Dear colleague,

At a large distance $z$ from a flat wall, a ground-state atom has the potential energy $U=-C_4/z^4$. I derive $C_4$ below for a perfect mirror, a dielectric and a conductor, find how large $z$ has to be, and evaluate the result for a model of your sodium atoms between gold plates.

\section*{Premises and conventions}

I use SI units and define the polarizability by $\mathbf d=\alpha\mathbf E$, so that $\alpha/(4\pi\varepsilon_0)$ is a volume. Fields vary as $e^{-i\omega t}$; an imaginary frequency $\omega=i\xi$ with $\xi>0$ therefore describes a field that grows as $e^{\xi t}$. The coordinate normal to the wall is $Z$, and $\boldsymbol\rho$ is the position parallel to it. There are four premises.

\begin{enumerate}
\item A single wall fills $Z<0$, with vacuum in $Z>0$. The wall is linear, homogeneous, isotropic, local and nonmagnetic, and enters the macroscopic Maxwell equations through a relative permittivity $\varepsilon(\omega)$. On the imaginary axis $\varepsilon(i\xi)$ is real and at least 1. As $\xi\to0$ it has a limit $\varepsilon_{\rm st}$, finite for a dielectric and infinite for a conductor.
\item The atom is at rest at $\boldsymbol\rho=0$, $Z=z>0$. Its ground state is nondegenerate, spherically symmetric and of definite parity; spin is left out. Its lowest dipole transition frequency is $\omega_0>0$, and its static polarizability $\alpha(0)$ is finite.
\item The atom is a point dipole with the coupling $-\mathbf d\cdot\mathbf E$ to the electric field at its position. This coupling is treated to second order.
\item The temperature is zero: field and wall together are in their ground state, in which the mean electric field vanishes.
\end{enumerate}

The potential $U(z)$ is the shift of the ground-state energy at distance $z$ minus the shift at infinite distance.

\section*{The level shift as a frequency integral}

Label the atomic states by $n$, with excitation energies $\hbar\omega_n$, and the states of field and wall by $N$, with excitation energies $\hbar\Omega_N$. Sums run over excited states and include integrals over continua. The first-order shift vanishes, since a state of definite parity has no mean dipole moment. In second order, intermediate states with an unexcited atom drop out for the same reason, and those with an unexcited field drop out because the mean field vanishes. What remains is
\begin{equation}
\Delta E=-\frac1\hbar\sum_{n,N}\frac{\bigl|\sum_i\langle n|d_i|0\rangle\langle N|E_i|0\rangle\bigr|^2}{\omega_n+\Omega_N}.
\end{equation}
Summed over the states of one atomic level, the tensor $\langle0|d_i|n\rangle\langle n|d_j|0\rangle$ is invariant under rotations, and hence equals $\delta_{ij}/3$ times its trace. With $|d_n|^2=\sum_i|\langle n|d_i|0\rangle|^2$ and $|E_N|^2=\sum_i|\langle N|E_i|0\rangle|^2$ this gives
\begin{equation}\label{shift}
\Delta E=-\frac1{3\hbar}\sum_{n,N}\frac{|d_n|^2|E_N|^2}{\omega_n+\Omega_N}.
\end{equation}

The matrix elements can be traded for response functions. Let a system in its ground state be perturbed by $-fA$, where $A$ is a Hermitian operator and $f\propto e^{\xi t}$ is real. To first order in $f$, the Schr\"odinger equation gives the excited state $n$ the amplitude $f\langle n|A|0\rangle/[\hbar(\omega_n-i\xi)]$. The mean of $A$ then changes by
\begin{equation}
\delta\langle A\rangle=\frac{2f}{\hbar}\sum_n\frac{\omega_n|\langle n|A|0\rangle|^2}{\omega_n^2+\xi^2}.
\end{equation}
I apply this twice. For the atom, $A$ is a component of $\mathbf d$ and $f$ is an applied field, so the response is the polarizability. For field and wall, $A$ is a component of $\mathbf E$ and $f$ is a classical dipole at the position of the atom, so the response is a diagonal element of the tensor $\chi$ defined by $\langle\mathbf E\rangle=\chi\cdot\mathbf d$. Averaging over the three directions in the first case and summing over them in the second, I obtain
\begin{equation}\label{resp}
\alpha(i\xi)=\frac{2}{3\hbar}\sum_n\frac{\omega_n|d_n|^2}{\omega_n^2+\xi^2},\qquad
\operatorname{Tr}\chi(i\xi)=\frac2\hbar\sum_N\frac{\Omega_N|E_N|^2}{\Omega_N^2+\xi^2}.
\end{equation}
The denominator in \eqref{shift} is separated by an identity that follows from partial fractions for positive $\omega$ and $\Omega$:
\begin{equation}
\frac1{\omega+\Omega}=\frac2\pi\int_0^\infty d\xi\,\frac{\omega}{\omega^2+\xi^2}\,\frac{\Omega}{\Omega^2+\xi^2}.
\end{equation}
Under this integral the sum over $n$ becomes $3\hbar\alpha/2$ and the sum over $N$ becomes $\hbar\operatorname{Tr}\chi/2$, so that $\Delta E=-(\hbar/2\pi)\int_0^\infty\alpha\operatorname{Tr}\chi\,d\xi$.

The field of the classical dipole is its field in empty space plus a field reflected by the wall. The first part is independent of $z$ and cancels from $U$; I subtract it before letting the point of observation approach the source. With $T(i\xi)$ for the trace of the reflected part of $\chi$,
\begin{equation}\label{master}
U(z)=-\frac{\hbar}{2\pi}\int_0^\infty d\xi\,\alpha(i\xi)\,T(i\xi).
\end{equation}
By premise 1, finding $T$ is a problem of classical electrodynamics.

\section*{The reflected field}

In empty space, a dipole $\mathbf d\propto e^{\xi t}$ produces at distance $R$ the field
\begin{equation}\label{dipole}
\mathbf E=\frac1{\varepsilon_0}\Bigl(\nabla\nabla-\frac{\xi^2}{c^2}\Bigr)\cdot\mathbf d\,G,\qquad G=\frac{e^{-\xi R/c}}{4\pi R}.
\end{equation}
The function $G$ is the decaying solution of $(\xi^2/c^2-\nabla^2)G=\delta(\boldsymbol\rho)\,\delta(Z-z)$. A Fourier transform in $\boldsymbol\rho$ turns the operator into $\kappa^2-\partial_Z^2$, whose decaying Green function is $e^{-\kappa|Z-z|}/(2\kappa)$. Therefore
\begin{equation}\label{weyl}
G=\int\frac{d^2k}{(2\pi)^2}\,\frac{e^{i\mathbf k\cdot\boldsymbol\rho-\kappa|Z-z|}}{2\kappa},\qquad \kappa=\sqrt{k^2+\xi^2/c^2}.
\end{equation}
Between atom and wall, each component is a plane wave with the complex wave vector $\mathbf K_-=\mathbf k-i\kappa\hat{\mathbf z}$, where $\hat{\mathbf z}$ is the normal pointing into the vacuum. Its reflection has $\mathbf K_+=\mathbf k+i\kappa\hat{\mathbf z}$. With scalar products taken without complex conjugation, $\mathbf K_\pm\cdot\mathbf K_\pm=-\xi^2/c^2$, and two orthogonal unit vectors transverse to $\mathbf K_\pm$ are
\begin{equation}
\mathbf e_s=\hat{\mathbf k}\times\hat{\mathbf z},\qquad
\mathbf e_p^\pm=\frac c\xi\bigl(\mp\kappa\hat{\mathbf k}-ik\hat{\mathbf z}\bigr).
\end{equation}
On the incident wave, the operator in \eqref{dipole} acts as a multiple of the transverse projector:
\begin{equation}\label{proj}
-\mathbf K_-\mathbf K_--\frac{\xi^2}{c^2}=-\frac{\xi^2}{c^2}\bigl(\mathbf e_s\mathbf e_s+\mathbf e_p^-\mathbf e_p^-\bigr).
\end{equation}
The incident field thus splits into an $s$ wave, with its electric field along $\mathbf e_s$, and a $p$ wave, with its magnetic field along $\mathbf e_s$.

Inside the wall both waves vary as $e^{\kappa_mZ}$, with $\kappa_m^2=k^2+\varepsilon\xi^2/c^2$ and $\varepsilon=\varepsilon(i\xi)$. The tangential electric and magnetic fields are continuous at $Z=0$. For the $s$ wave this makes the electric amplitude and its $Z$ derivative continuous, so the reflection coefficient obeys $\kappa(1-r_s)=\kappa_m(1+r_s)$. For the $p$ wave, the signs chosen in $\mathbf e_p^\pm$ make $r_p$ the ratio of reflected to incident magnetic amplitude. That amplitude and its $Z$ derivative divided by the permittivity are continuous, so $\kappa(1-r_p)=\kappa_m(1+r_p)/\varepsilon$. In terms of $v=c\kappa/\xi\ge1$ and $v_m=c\kappa_m/\xi$, the solutions are
\begin{equation}\label{fresnel}
r_s=\frac{v-v_m}{v+v_m},\qquad r_p=\frac{\varepsilon v-v_m}{\varepsilon v+v_m},\qquad v_m=\sqrt{v^2+\varepsilon-1}.
\end{equation}

Reflection replaces the bracket in \eqref{proj} by $r_s\mathbf e_s\mathbf e_s+r_p\mathbf e_p^+\mathbf e_p^-$, and the path to the wall and back supplies the factor $e^{-2\kappa z}$. For the trace I need $\mathbf e_s\cdot\mathbf e_s=1$ and
\begin{equation}
\mathbf e_p^+\cdot\mathbf e_p^-=-\frac{c^2}{\xi^2}(\kappa^2+k^2)=1-2v^2.
\end{equation}
Since $k\,dk=\kappa\,d\kappa$, the angular integral reduces the measure $d^2k/[(2\pi)^2\,2\kappa]$ of \eqref{weyl} to $d\kappa/(4\pi)=\xi\,dv/(4\pi c)$. Collecting these factors gives
\begin{equation}\label{trace}
T(i\xi)=\frac{\xi^3}{4\pi\varepsilon_0c^3}\int_1^\infty dv\,e^{-2v\xi z/c}\,g(v,\varepsilon),\qquad
g=(2v^2-1)\,r_p-r_s.
\end{equation}

A perfect mirror is defined by $r_p=1$ and $r_s=-1$ at all frequencies, which is the limit $\varepsilon\to\infty$ of \eqref{fresnel}. Then $g=2v^2$, and the integral is elementary:
\begin{equation}\label{mirrorT}
T(i\xi)=\frac{e^{-2\tau}\,(1+2\tau+2\tau^2)}{8\pi\varepsilon_0z^3},\qquad \tau=\frac{\xi z}{c}.
\end{equation}
You can check sign and normalization at $\xi=0$. The electrostatic image of a dipole lies at distance $2z$ and produces a field along the dipole of $d/[4\pi\varepsilon_0(2z)^3]$ for each of the two parallel orientations, and twice that for the normal one. The sum of the three responses is $1/(8\pi\varepsilon_0z^3)$, as \eqref{mirrorT} requires.

\section*{The retarded limit}

Inserting \eqref{trace} into \eqref{master} gives the potential at any distance within the four premises:
\begin{equation}\label{full}
U(z)=-\frac{\hbar}{8\pi^2\varepsilon_0c^3}\int_0^\infty d\xi\,\xi^3\alpha(i\xi)\int_1^\infty dv\,e^{-2v\xi z/c}\,g\bigl(v,\varepsilon(i\xi)\bigr).
\end{equation}
Two bounds control this integral. First, $\varepsilon\ge1$ and $v\ge1$ imply $v\le v_m\le\sqrt\varepsilon\,v$, hence $-1\le r_s\le0$ and $0\le r_p\le1$. Second, each term of $\alpha(i\xi)$ in \eqref{resp} is its positive static value multiplied by $\omega_n^2/(\omega_n^2+\xi^2)$. With $a(\xi)=\alpha(i\xi)/\alpha(0)$, therefore,
\begin{equation}\label{bounds}
0\le g\le2v^2,\qquad 0<a\le1.
\end{equation}
The integrand of \eqref{full} is nonnegative and falls with $z$, so the wall attracts the atom, and the order of integration may be exchanged.

At fixed $v$, substitute $x=2v\xi z/c$, for which $\xi^3d\xi=c^4x^3dx/(16v^4z^4)$. The factor in front of the integrals becomes $\hbar c\,\alpha(0)/(128\pi^2\varepsilon_0z^4)$, and I write the result as
\begin{equation}\label{Cinf}
U(z)=-\frac{C_4^\infty}{z^4}\,F(z),\qquad C_4^\infty=\frac{3\hbar c\,\alpha(0)}{32\pi^2\varepsilon_0},
\end{equation}
\begin{equation}\label{F}
F(z)=\frac1{12}\int_1^\infty\frac{dv}{v^4}\int_0^\infty dx\,x^3e^{-x}\,a(\xi)\,g\bigl(v,\varepsilon(i\xi)\bigr),\qquad \xi=\frac{cx}{2vz}.
\end{equation}
The distance now enters $F$ through the frequency at which atom and wall respond. As $z\to\infty$ at fixed $x$ and $v$, this frequency tends to zero, so that $a\to1$ and $\varepsilon(i\xi)\to\varepsilon_{\rm st}$. By \eqref{bounds} the integrand stays below $2x^3e^{-x}/v^2$, which is integrable and independent of $z$. The dominated convergence theorem then allows the limit to be taken inside the integrals. The $x$ integral is $3!=6$, and $z^4U\to-C_4$ with
\begin{equation}\label{C4}
C_4=C_4^\infty\,\eta(\varepsilon_{\rm st}),\qquad
\eta(\varepsilon)=\frac12\int_1^\infty\frac{dv}{v^4}\,g(v,\varepsilon).
\end{equation}
Differentiating \eqref{full} with respect to $z$ inserts a factor $-x/z$ into the integrand. The same argument, with $4!$ in place of $3!$, shows that the force approaches $-4C_4/z^5$.

For the perfect mirror, $\eta=\int_1^\infty dv/v^2=1$, so $C_4^\infty$ is its coefficient. A conductor has the same coefficient, because $\varepsilon(i\xi)\to\infty$ gives $g\to2v^2$ at each $v$, whatever the manner of the divergence. By \eqref{bounds}, no wall that satisfies premise 1 has a larger one.

\section*{The dielectric factor}

For a dielectric I take out the factor $(\varepsilon-1)/(\varepsilon+1)$, which is the electrostatic limit $v\to\infty$ of $r_p$. With $\varepsilon$ standing for $\varepsilon_{\rm st}$ throughout this section, the result is
\begin{equation}\label{result}
C_4=\frac{3\hbar c\,\alpha(0)}{32\pi^2\varepsilon_0}\,\frac{\varepsilon-1}{\varepsilon+1}\,\phi(\varepsilon),
\end{equation}
\begin{equation}\label{phi}
\phi(\varepsilon)=\frac{\varepsilon+1}{2(\varepsilon-1)}\int_1^\infty\frac{dv}{v^4}
\left[(2v^2-1)\,\frac{\varepsilon v-v_m}{\varepsilon v+v_m}+\frac{v_m-v}{v_m+v}\right].
\end{equation}

For a dilute wall, put $\varepsilon=1+\delta$. Then $v_m=v+\delta/(2v)-\delta^2/(8v^3)+\dots$, and \eqref{fresnel} gives, through second order,
\begin{equation}
r_s=-\frac{\delta}{4v^2}+\frac{\delta^2}{8v^4},\qquad
r_p=\delta\Bigl(\frac12-\frac1{4v^2}\Bigr)-\delta^2\Bigl(\frac14-\frac1{8v^4}\Bigr),
\end{equation}
\begin{equation}
g=\delta\Bigl(v^2-1+\frac1{2v^2}\Bigr)-\delta^2\Bigl(\frac{v^2}2-\frac14-\frac1{4v^2}+\frac1{4v^4}\Bigr).
\end{equation}
For small $\delta$ the series for $g/v^2$ converges uniformly in $v\ge1$, so it may be integrated term by term. With the weight $v^{-4}$, the first bracket integrates to $1-\frac13+\frac1{10}=\frac{23}{30}$ and the second to $\frac12-\frac1{12}-\frac1{20}+\frac1{28}=\frac{169}{420}$. Multiplication by the prefactor $(2+\delta)/(2\delta)$ of \eqref{phi} yields
\begin{equation}\label{dilute}
\phi=\frac{23}{30}+\Bigl(\frac{23}{60}-\frac{169}{420}\Bigr)\delta+O(\delta^2)=\frac{23}{30}-\frac{2}{105}\,\delta+O(\delta^2).
\end{equation}

For large $\varepsilon$, I start from the departure of $g$ from its mirror value,
\begin{equation}\label{deficit}
2v^2-g=(2v^2-1)(1-r_p)+(1+r_s).
\end{equation}
At fixed $v$, the quantity $\sqrt\varepsilon\,(1-r_p)=2\sqrt\varepsilon\,v_m/(\varepsilon v+v_m)$ tends to $2/v$, and $\sqrt\varepsilon\,(1+r_s)=2\sqrt\varepsilon\,v/(v+v_m)$ tends to $2v$. Because $\sqrt\varepsilon\le v_m\le\sqrt\varepsilon\,v$, they are bounded by $2$ and $2v$ respectively. Dominated convergence applies again and gives
\begin{equation}
\lim_{\varepsilon\to\infty}\sqrt\varepsilon\,(1-\eta)=\int_1^\infty\Bigl(\frac3{v^3}-\frac1{v^5}\Bigr)dv=\frac54.
\end{equation}
Since $\phi$ and $\eta$ differ by a term of order $1/\varepsilon$, it follows that $\phi=1-5/(4\sqrt\varepsilon)+o(\varepsilon^{-1/2})$.

Thus $\phi$ runs from $23/30$ at $\varepsilon\to1$ to $1$ at $\varepsilon\to\infty$. The negative slope in \eqref{dilute} shows that it first dips below $23/30=0.767$. Numerical integration of \eqref{phi} gives $\phi(2)=0.761$, $\phi(10)=0.801$ and $\phi(100)=0.903$.

\section*{How large the distance has to be}

The limit replaced both $\alpha(i\xi)$ and $\varepsilon(i\xi)$ by their static values, and each replacement sets a condition on $z$. For the atom, $\omega_n\ge\omega_0$ implies $\omega_n^2/(\omega_n^2+\xi^2)\ge1-\xi^2/\omega_0^2$, and so
\begin{equation}
1-a\le\frac{\xi^2}{\omega_0^2}=\frac{x^2}{4v^2\zeta^2},\qquad \zeta=\frac{\omega_0z}{c}.
\end{equation}
With $g\le2v^2$, setting $a=1$ in \eqref{F} raises $F$ by at most
\begin{equation}\label{atom}
\frac1{24\zeta^2}\int_1^\infty\frac{dv}{v^4}\int_0^\infty dx\,x^5e^{-x}=\frac{5}{3\zeta^2}.
\end{equation}
For a perfect mirror, or a wall of constant permittivity, $z\gg c/\omega_0$ is therefore sufficient for the law $U=-C_4/z^4$.

For a metal wall I adopt the plasma model, $\varepsilon(i\xi)=1+\omega_p^2/\xi^2$, with plasma frequency $\omega_p$. Define $w=\omega_pz/c$ and $\sigma=\sqrt{1+4w^2/x^2}$. In the variables of \eqref{F}, $\varepsilon=1+4w^2v^2/x^2$ and $v_m=\sigma v$, so that
\begin{equation}\label{plasma}
1+r_s=\frac2{1+\sigma},\qquad 1-r_p=\frac{2\sigma}{\varepsilon+\sigma}.
\end{equation}
Since $\varepsilon\ge\sigma^2$ and $\sigma\ge2w/x$, neither quantity exceeds $x/w$. Equation \eqref{deficit} then gives $2v^2-g\le2v^2x/w$, whose integral with the weight of \eqref{F} is $2\cdot4!/(12w)=4/w$. Writing $2v^2-ag=(1-a)g+(2v^2-g)$ and using \eqref{atom} for the first term, I find
\begin{equation}\label{error}
0\le1-F\le\frac5{3\zeta^2}+\frac4w.
\end{equation}
For this wall the two conditions $z\gg c/\omega_0$ and $z\gg c/\omega_p$ together are sufficient.

The leading correction follows from the same expressions. As $w\to\infty$, \eqref{plasma} gives $w(1+r_s)\to x$ and $w(1-r_p)\to x/v^2$, so $w(2v^2-g)\to x(3-1/v^2)$. The bound $2v^2x$ permits integration of this limit, while the atomic term, at most of order $z^{-2}$, drops out. Hence
\begin{equation}
\lim_{z\to\infty}w\,(1-F)=\frac{4!}{12}\int_1^\infty\Bigl(\frac3{v^4}-\frac1{v^6}\Bigr)dv=\frac85.
\end{equation}
The plasma frequency is absent from $C_4$, but it sets the leading relative correction, $-8c/(5\omega_pz)$.

\section*{A model of sodium between gold plates}

Take your plates to be $L=1000$~nm apart, with the atom at $z=300$~nm from one of them. In keeping with premise 1, I work in the single-wall limit, retaining the nearer plate and leaving out the other. The single-wall law $z^{-4}$, evaluated at the distance $L-z$ of the other plate, gives 3.4 percent of its value at $z$.

In place of sodium I take a model atom with one resonance, $a(\xi)=1/(1+\xi^2/\omega_0^2)$, an assumed polarizability volume $\alpha(0)/(4\pi\varepsilon_0)=25$~\AA$^3$ and an assumed resonance wavelength $2\pi c/\omega_0=600$~nm. In place of gold I take the plasma wall with an assumed $\hbar\omega_p=9$~eV. The numbers that follow belong to this model at zero temperature.

The wall is a conductor, so $\eta=1$, and \eqref{Cinf} gives
\begin{equation}
C_4=\frac{3\hbar c}{8\pi}\,\frac{\alpha(0)}{4\pi\varepsilon_0}=9.43 \times 10^{-56}\ \mathrm{J\,m^4}.
\end{equation}
Expressed as a frequency, with $h=2\pi\hbar$, the asymptotic law puts the depth of the potential at the atom at $C_4/(hz^4)=17.6$~kHz.

The two lengths to compare with $z$ are $c/\omega_0=95.5$~nm and $c/\omega_p=21.9$~nm. They give $\zeta=3.14$ and $w=13.7$, for which \eqref{error} bounds $1-F$ by 0.46. Numerical integration of \eqref{F} gives $F=0.886$ for the model atom before a perfect mirror, and $F=0.807$ before the plasma wall, within that bound. The potential of the model atom before the plasma wall is therefore
\begin{equation}
\frac Uh=-\frac{C_4F}{hz^4}=-14.2\ \mathrm{kHz},
\end{equation}
and by using $-C_4/z^4$ at this distance you would overestimate its depth by 24 percent.

The factor $F=-z^4U/C_4$ is plotted against $z$ for the model atom, with $2\pi c/\omega_0=600$ nm, before a perfect mirror and before the plasma wall with $\hbar\omega_p=9$ eV. Both curves rise toward the asymptotic value 1, the one for the plasma wall more slowly, since at large distances it follows $1-8c/(5\omega_pz)$. At your distance of 300 nm it still lies below this approximation, and the frequency dependence of both atom and wall matters.

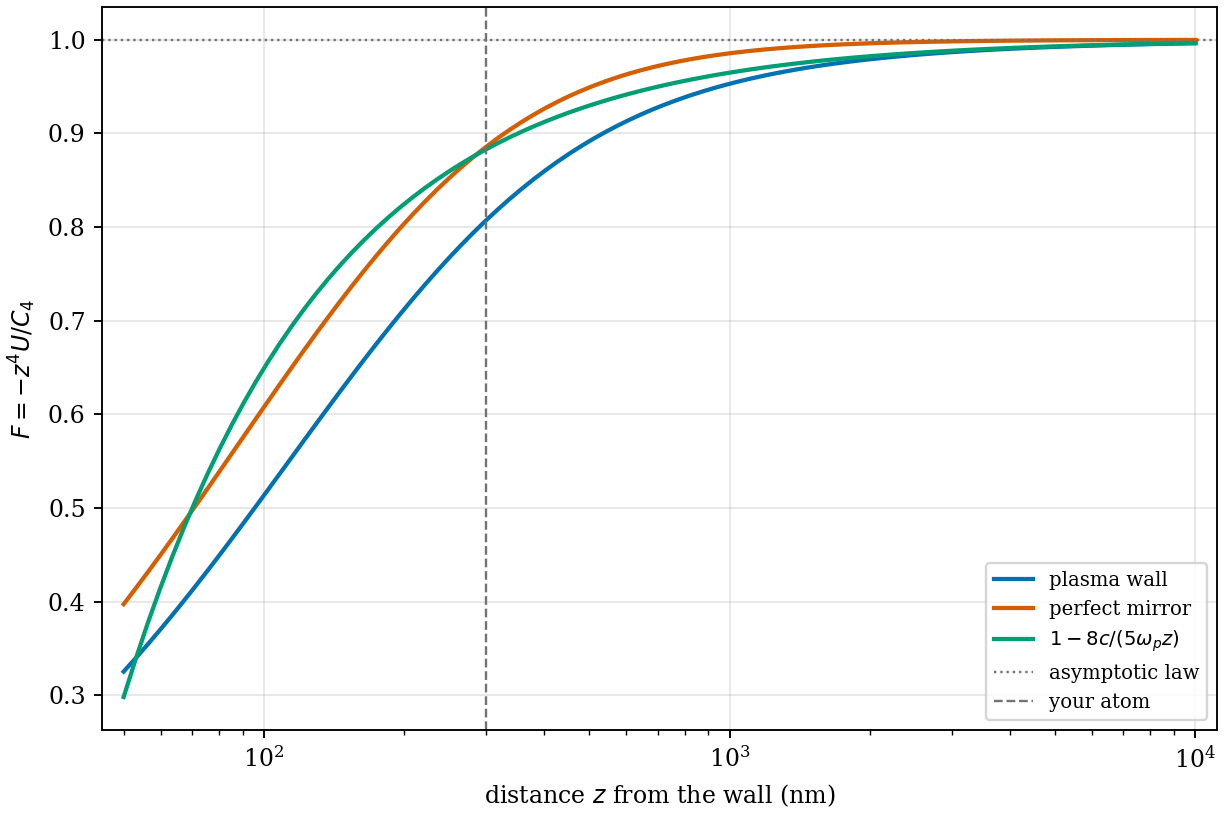

With best regards